\section*{Question: the altered layer on a sputtered binary alloy}

A flat solid consists of atoms A and B with bulk atomic fractions $c_A$ and $c_B=1-c_A$, both positive. Ions strike it and remove atoms from a mixed surface layer with atomic fractions $x_A$ and $x_B=1-x_A$. The fluence $F$ is the number of ions that have arrived per area. Find

(a) the equation that governs $x_A(F)$, \hfill [6 marks]

(b) the steady composition of the layer, \hfill [4 marks]

(c) the approach to it and the fluence constant, \hfill [5 marks]

(d) the number of atoms removed during the approach, \hfill [5 marks]

(e) the values for a model CoFe film under Ar$^+$ ions. \hfill [5 marks]

\subsection*{Premises and conventions}

\begin{enumerate}
\item The layer holds a fixed number $N$ of A and B atoms per area. Its lower boundary moves into the solid as atoms leave.
\item Mixing keeps the layer uniform at every fluence. Below its lower boundary the solid has the bulk composition, and atoms enter the layer only through the motion of this boundary.
\item All sputtered atoms come from the layer, and none return. The ions are not retained.
\item The component yields $Y_A$ and $Y_B$ are positive constants, defined per unit fraction in the layer: one ion removes on average $Y_Ax_A$ atoms of A and $Y_Bx_B$ atoms of B.
\item Many ions arrive per area, so mean numbers are used and $F$ is treated as continuous.
\end{enumerate}

\subsection*{(a) Balance of the layer}

By premise 4, the mean total number of atoms removed per ion is
\begin{equation}
S=Y_Ax_A+Y_Bx_B .
\label{eq:total}
\end{equation}
During a fluence increment $dF$ the layer therefore loses $S\,dF$ atoms per area. Since $N$ is fixed, the moving lower boundary must supply the same number. These atoms have the bulk composition, so $c_AS\,dF$ of them are A.

The layer contains $Nx_A$ atoms of A per area. Its change equals supply minus removal:
\begin{equation}
N\frac{dx_A}{dF}=c_A\left(Y_Ax_A+Y_Bx_B\right)-Y_Ax_A .
\label{eq:balance}
\end{equation}
Collect the terms in $Y_A$ and use $c_A-1=-c_B$:
\begin{equation}
N\frac{dx_A}{dF}=c_AY_Bx_B-c_BY_Ax_A .
\label{eq:exchange}
\end{equation}
This form shows why each yield is paired with the bulk fraction of the other component. A removed A atom is replaced by another A atom with probability $c_A$, which leaves the composition unchanged. It is replaced by a B atom with probability $c_B$, and this event lowers the A content. The same argument with A and B exchanged gives the first term.

Insert $x_B=1-x_A$ and define
\begin{equation}
D=c_AY_B+c_BY_A .
\label{eq:D}
\end{equation}
The governing equation is then linear in $x_A$:
\begin{equation}
N\frac{dx_A}{dF}=c_AY_B-Dx_A .
\label{eq:linear}
\end{equation}

\subsection*{(b) Steady composition}

In the steady state the left side of (\ref{eq:linear}) vanishes. Because $D>0$, there is one solution,
\begin{equation}
x_A^{\infty}=\frac{c_AY_B}{D},\qquad
x_B^{\infty}=1-x_A^{\infty}=\frac{c_BY_A}{D}.
\label{eq:steady}
\end{equation}
Division of the two fractions gives
\begin{equation}
\frac{x_A^{\infty}}{x_B^{\infty}}=\frac{c_AY_B}{c_BY_A}.
\label{eq:ratio}
\end{equation}
Multiply (\ref{eq:ratio}) by $Y_A/Y_B$ to obtain the ratio of the removed atoms:
\begin{equation}
\frac{Y_Ax_A^{\infty}}{Y_Bx_B^{\infty}}=\frac{c_A}{c_B}.
\label{eq:emission}
\end{equation}
Thus the removed material has the bulk composition in the steady state, although the layer does not when $Y_A\ne Y_B$.

The change of the layer follows from (\ref{eq:steady}). First,
\begin{equation}
c_A-x_A^{\infty}=\frac{c_A(D-Y_B)}{D}.
\end{equation}
With $c_A-1=-c_B$, the bracket is $D-Y_B=c_BY_A-c_BY_B$. Hence
\begin{equation}
c_A-x_A^{\infty}=\frac{c_Ac_B(Y_A-Y_B)}{D}.
\label{eq:depletion}
\end{equation}
The component with the larger component yield is depleted in the layer.

\subsection*{(c) Relaxation with fluence}

Let $u=x_A-x_A^{\infty}$. Since $c_AY_B=Dx_A^{\infty}$, equation (\ref{eq:linear}) becomes
\begin{equation}
\frac{du}{dF}=-\frac{u}{F_0},\qquad
F_0=\frac{N}{D}=\frac{N}{Y_Ac_B+Y_Bc_A}.
\label{eq:F0}
\end{equation}
Multiplication by $e^{F/F_0}$ turns this into
\begin{equation}
\frac{d}{dF}\left(u\,e^{F/F_0}\right)=0 .
\end{equation}
The bracket keeps its value at $F=0$. For an initial layer fraction $x_A(0)$,
\begin{equation}
x_A(F)=x_A^{\infty}+\left[x_A(0)-x_A^{\infty}\right]e^{-F/F_0}.
\label{eq:solution}
\end{equation}
Because $x_B=1-x_A$, the deviation of $x_B$ is $-u$ and decays with the same constant $F_0$.

The exponential law applies to the fractions. For the ratio, a common denominator gives
\begin{equation}
\frac{x_A}{x_B}-\frac{x_A^{\infty}}{x_B^{\infty}}
=\frac{x_A-x_A^{\infty}}{x_B\,x_B^{\infty}} .
\end{equation}
The numerator is a pure exponential, but $x_B$ in the denominator also changes during the transient. The ratio therefore does not follow a single exponential when $x_A(0)\ne x_A^{\infty}$.

As a check, set $Y_A=Y_B=Y$. Then $D=Y$, so $x_A^{\infty}=c_A$ and $F_0=N/Y$. An initially different layer is replaced by bulk material after removal at the constant rate $Y$ per ion.

\subsection*{(d) Atoms removed during the approach}

Let the layer start with the bulk composition, $x_A(0)=c_A$. Write (\ref{eq:total}) as $S=Y_B+(Y_A-Y_B)x_A$. Its steady value follows from (\ref{eq:steady}):
\begin{equation}
S^{\infty}=\frac{Y_Ac_AY_B+Y_Bc_BY_A}{D}=\frac{Y_AY_B}{D},
\label{eq:Sinf}
\end{equation}
where $c_A+c_B=1$ was used. With (\ref{eq:solution}) and (\ref{eq:depletion}), the yield during the transient is
\begin{equation}
S(F)=\frac{Y_AY_B}{D}
+\frac{c_Ac_B(Y_A-Y_B)^2}{D}\,e^{-F/F_0}.
\end{equation}
Let $Q(F)$ be the number of atoms removed per area. Integrate from zero to $F$ and use $F_0=N/D$:
\begin{equation}
Q(F)=\frac{Y_AY_B}{D}F
+\frac{Nc_Ac_B(Y_A-Y_B)^2}{D^2}
\left(1-e^{-F/F_0}\right).
\label{eq:Q}
\end{equation}
The second term is the removal in excess of steady sputtering. It is positive for unequal yields and $F>0$.

\subsection*{(e) Model CoFe film under Ar$^+$ ions}

Take A as Co and B as Fe. The film has $c_{\mathrm{Co}}=0.7$ and $c_{\mathrm{Fe}}=0.30$, and its layer starts with this composition. The assumed component yields are $Y_{\mathrm{Co}}=1.4$ and $Y_{\mathrm{Fe}}=1.1$ atoms per ion. The assumed layer content is $N=20\ \mathrm{nm}^{-2}$. The prescribed ion flux is $J=10\ \mathrm{nm}^{-2}\,\mathrm{s}^{-1}$. The results below belong to this model.

Equation (\ref{eq:D}) gives
\begin{equation}
D=c_{\mathrm{Co}}Y_{\mathrm{Fe}}+c_{\mathrm{Fe}}Y_{\mathrm{Co}}=1.19.
\end{equation}
The steady fractions and their ratio are
\begin{equation}
x_{\mathrm{Co}}^{\infty}=0.647,\qquad
x_{\mathrm{Fe}}^{\infty}=0.353,\qquad
\frac{x_{\mathrm{Co}}^{\infty}}{x_{\mathrm{Fe}}^{\infty}}=1.83.
\end{equation}
The bulk ratio is $2.33$, so the layer is depleted in Co, the component with the larger assumed yield.

The fluence constant is
\begin{equation}
F_0=\frac{N}{D}=16.8\ \mathrm{nm}^{-2}.
\end{equation}
At constant flux $F=Jt$, so the time constant is $F_0/J=1.68\ \mathrm{s}$.

Now require that the deviation from the steady composition fall to the fraction $\eta=0.01$ of its initial value. Equation (\ref{eq:solution}) gives $e^{-F/F_0}=\eta$, hence
\begin{equation}
F_\eta=F_0\ln\frac{1}{\eta}=77.4\ \mathrm{nm}^{-2},
\end{equation}
which takes $7.74\ \mathrm{s}$. Up to this fluence, (\ref{eq:Q}) gives
\begin{equation}
Q(F_\eta)=100\ \mathrm{nm}^{-2},\qquad
\frac{Q(F_\eta)}{N}=5.02.
\end{equation}
The film must therefore lose $5.02$ times the atom content of its mixed layer before the composition meets the stated criterion.

The plot below shows the Co fraction in the layer and among the atoms being removed as functions of fluence, for $c_{\mathrm{Co}}=0.7$, $Y_{\mathrm{Co}}=1.4$, $Y_{\mathrm{Fe}}=1.1$ and $N=20\ \mathrm{nm}^{-2}$. The layer starts at the bulk composition and becomes depleted in Co, while the removed material starts rich in Co, at a fraction of $0.748$, and falls to the bulk composition.

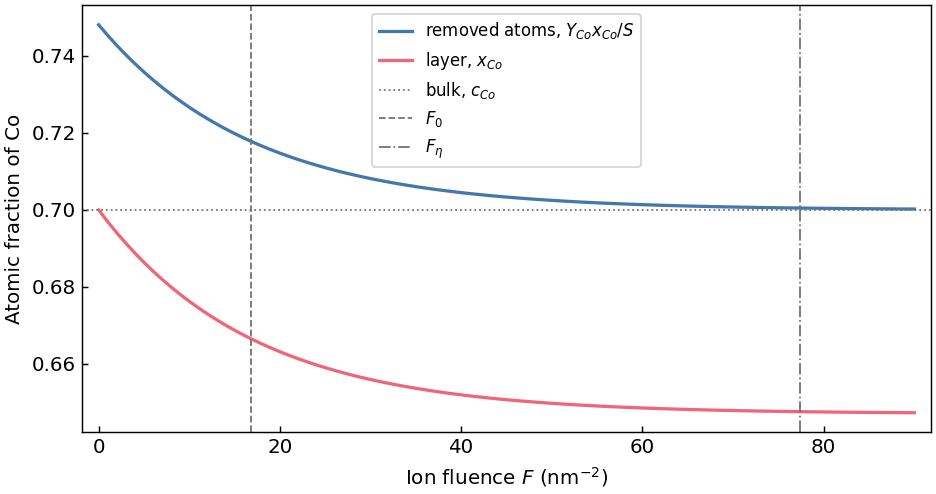

